# Steady growth with two incomplete half-reactions: the assumption of identical sites

**Problem.** A substrate moves through alternating zones of diethylzinc and water. The model half-reactions are

$$\text{–OH}+\mathrm{Zn(C_2H_5)_2}\rightarrow\text{–}\mathrm{OZnC_2H_5}+\mathrm{C_2H_6},$$

$$\text{–}\mathrm{OZnC_2H_5}+\mathrm{H_2O}\rightarrow\text{–OZnOH}+\mathrm{C_2H_6}.$$

The number of sites is fixed, and each is either a hydroxyl site or a ligand site. Sites react independently and irreversibly, and nothing reacts between the zones. A metal pulse converts a fraction $m$ of freshly formed hydroxyl sites; a water pulse converts a fraction $w$ of freshly formed ligand sites. The growth $g$ is the number of zinc atoms added per site and cycle, so $g=1$ at full saturation.

(a) Find the steady growth and show where the assumption of identical sites enters. (b) Drop this assumption and derive the first correction. (c) Evaluate it for fast spatial deposition.

## (a) Where the assumption enters

Let $h$ be the hydroxyl fraction just before the metal pulse and $\ell$ the ligand fraction just before the water pulse. In the steady state each pulse converts the same fraction $g$ of all sites. The metal pulse adds $g$ to the existing ligand fraction $1-h$, so

$$h+\ell=1+g. \tag{1}$$

If all sites of one kind are identical, those that survived earlier pulses react as readily as fresh ones. **The assumption enters here:**

$$g=mh,\qquad g=w\ell. \tag{2}$$

Substituting into (1) gives $g/m+g/w=1+g$. Its solution is

$$g_0=\left(\frac1m+\frac1w-1\right)^{-1}=\frac{mw}{m+w-mw}. \tag{3}$$

## (b) Sites of unequal reactivity

Let each newly formed hydroxyl site fall into class $i$ with probability $p_i$, independently of its history. It keeps its conversion probability per pulse, $m_i>0$, until it reacts. Ligand sites likewise have class probabilities $q_j$ and conversion probabilities $w_j>0$. Angle brackets denote averages with the weights $p_i$ or $q_j$, so $m=\langle m_i\rangle$ and $w=\langle w_j\rangle$.

Per cycle, hydroxyl class $i$ gains $p_ig$ and loses $m_ih_i$, where $h_i$ is its part of $h$. Ligand class $j$ gains $q_jg$ and loses $w_j\ell_j$. Steady balance replaces (2) by

$$h_i=\frac{p_i\,g}{m_i},\qquad \ell_j=\frac{q_j\,g}{w_j}. \tag{4}$$

Slow classes are therefore enriched relative to their share at formation. Equation (1) counts sites and still holds. Summing (4) over the classes and inserting the sums gives

$$\frac1g=\left\langle\frac1{m_i}\right\rangle+\left\langle\frac1{w_j}\right\rangle-1. \tag{5}$$

This is (3) with harmonic means in place of $m$ and $w$.

To separate the correction, write $d_i=m_i-m$ and use the identity

$$\frac1{m_i}=\frac1m-\frac{d_i}{m^2}+\frac{d_i^2}{m^2m_i}.$$

The linear term averages to zero. Treating $f_j=w_j-w$ in the same way,

$$\frac1g=\frac1{g_0}+\Delta,\qquad \Delta=\frac1{m^2}\left\langle\frac{d_i^2}{m_i}\right\rangle+\frac1{w^2}\left\langle\frac{f_j^2}{w_j}\right\rangle\ge0.$$

Thus $g=g_0/(1+g_0\Delta)$, and at fixed $m$ and $w$ any spread lowers the growth.

For $|d_i|\ll m$ and $|f_j|\ll w$, replace $m_i$ and $w_j$ in the denominators by their means. With the variances $\sigma_m^2=\langle d_i^2\rangle$ and $\sigma_w^2=\langle f_j^2\rangle$, the result to second order in the deviations is

$$\boxed{g\simeq g_0(1-\varepsilon),\qquad \varepsilon=g_0\left(\frac{\sigma_m^2}{m^3}+\frac{\sigma_w^2}{w^3}\right).} \tag{6}$$

## (c) Size of the correction

Take a temperature $T$ of 450 K and zones of length $L$ = 10 mm, crossed at speed $v$. The gases are ideal, with constant partial pressures $P_Z$ = 10 Pa for diethylzinc and $P_W$ = 100 Pa for water. Their molecular masses are $M_Z$ = 123.5 amu and $M_W$ = 18.02 amu.

The following are assumed model parameters, so the results belong to the model:

- The site density is $N$ = 5 nm⁻².
- The reference reaction probabilities per impact on a reactive site are $s_Z$ = 0.01 and $s_W$ = 0.0002.
- Each kind of site has two equally probable classes, with barriers $\delta$ = 20 meV below and above the reference barrier and a common Arrhenius prefactor.

The class rates carry factors $e^{\pm x}$, where $x=\delta/k_BT$ = 0.516. The Hertz–Knudsen flux $P/\sqrt{2\pi Mk_BT}$, shared among $N$ sites per unit area for a time $L/v$, gives the exposures

$$a=\frac{s_ZP_ZL}{Nv\sqrt{2\pi M_Zk_BT}},\qquad b=\frac{s_WP_WL}{Nv\sqrt{2\pi M_Wk_BT}}.$$

First-order kinetics then gives

$$m_\pm=1-\exp(-ae^{\pm x}),\qquad w_\pm=1-\exp(-be^{\pm x}),$$

with $m=(m_++m_-)/2$ and $\sigma_m=(m_+-m_-)/2$, and likewise for water.

At 1 m/s, $a$ = 2.24 and $b$ = 1.17, giving $\sigma_m$ = 0.120 and $\sigma_w$ = 0.178. The metal term in the bracket of (6) is 0.0228 and the water term is 0.101, so water supplies the larger part. By (4), the slow class holds 63.1% of the ligand sites entering the water zone, although it receives half of the new ones.

| $v$ (m/s) | $m$ | $w$ | $g_0$, from (3) | $g$, from (5) | First correction $\varepsilon$ (%) | Full loss $1-g/g_0$ (%) |
|---|---|---|---|---|---|---|
| 0.25 | 0.998 | 0.969 | 0.967 | 0.966 | 0.10 | 0.10 |
| 1 | 0.857 | 0.681 | 0.611 | 0.566 | 7.54 | 7.43 |
| 4 | 0.446 | 0.274 | 0.204 | 0.167 | 18.89 | 18.35 |

At each listed speed the first correction is within one percentage point of the full loss.

As $v\to\infty$, both exposures tend to zero. To leading order $m\simeq a\cosh x$ and $\langle1/m_i\rangle\simeq(\cosh x)/a$, with the same forms in $b$ for water. Equations (3) and (5) become

$$g_0\simeq\frac{ab}{a+b}\cosh x,\qquad g\simeq\frac{ab}{a+b}\,\frac1{\cosh x},$$

so $1-g/g_0\to\tanh^2x$.

The approach to this limit is shown by plotting the full loss $1-g/g_0$ and the first correction $\varepsilon$ of (6) against the speed $v$, with $\delta$ = 20 meV, $T$ = 450 K and the other parameters fixed as above. Both are negligible at low speed, where the pulses saturate even the slow classes, and both rise toward $\tanh^2x$ = 22.5% as the half-reactions become incomplete. The first correction stays close to the full loss over the whole range.

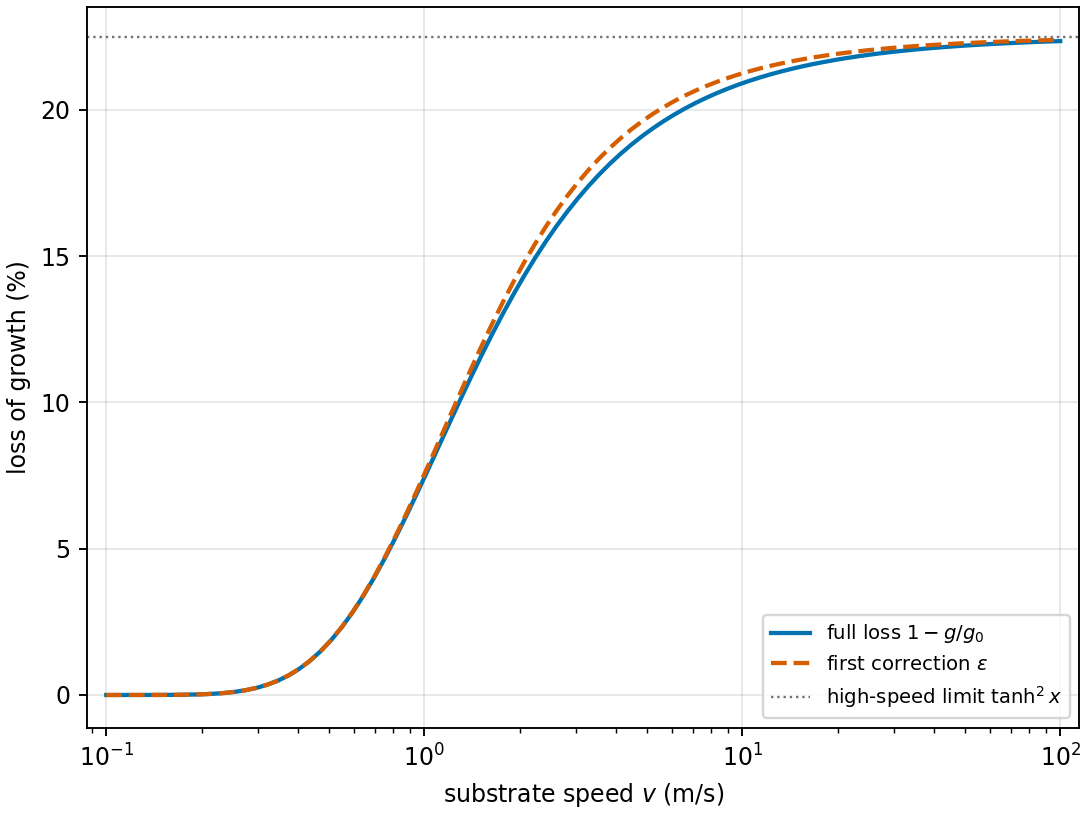

**Answer.** Unequal site reactivity lowers the model's growth below $mw/(m+w-mw)$. The first correction is 7.5% at 1 m/s and 18.9% at 4 m/s, and the full loss tends to 22.5% in the limit of high speed.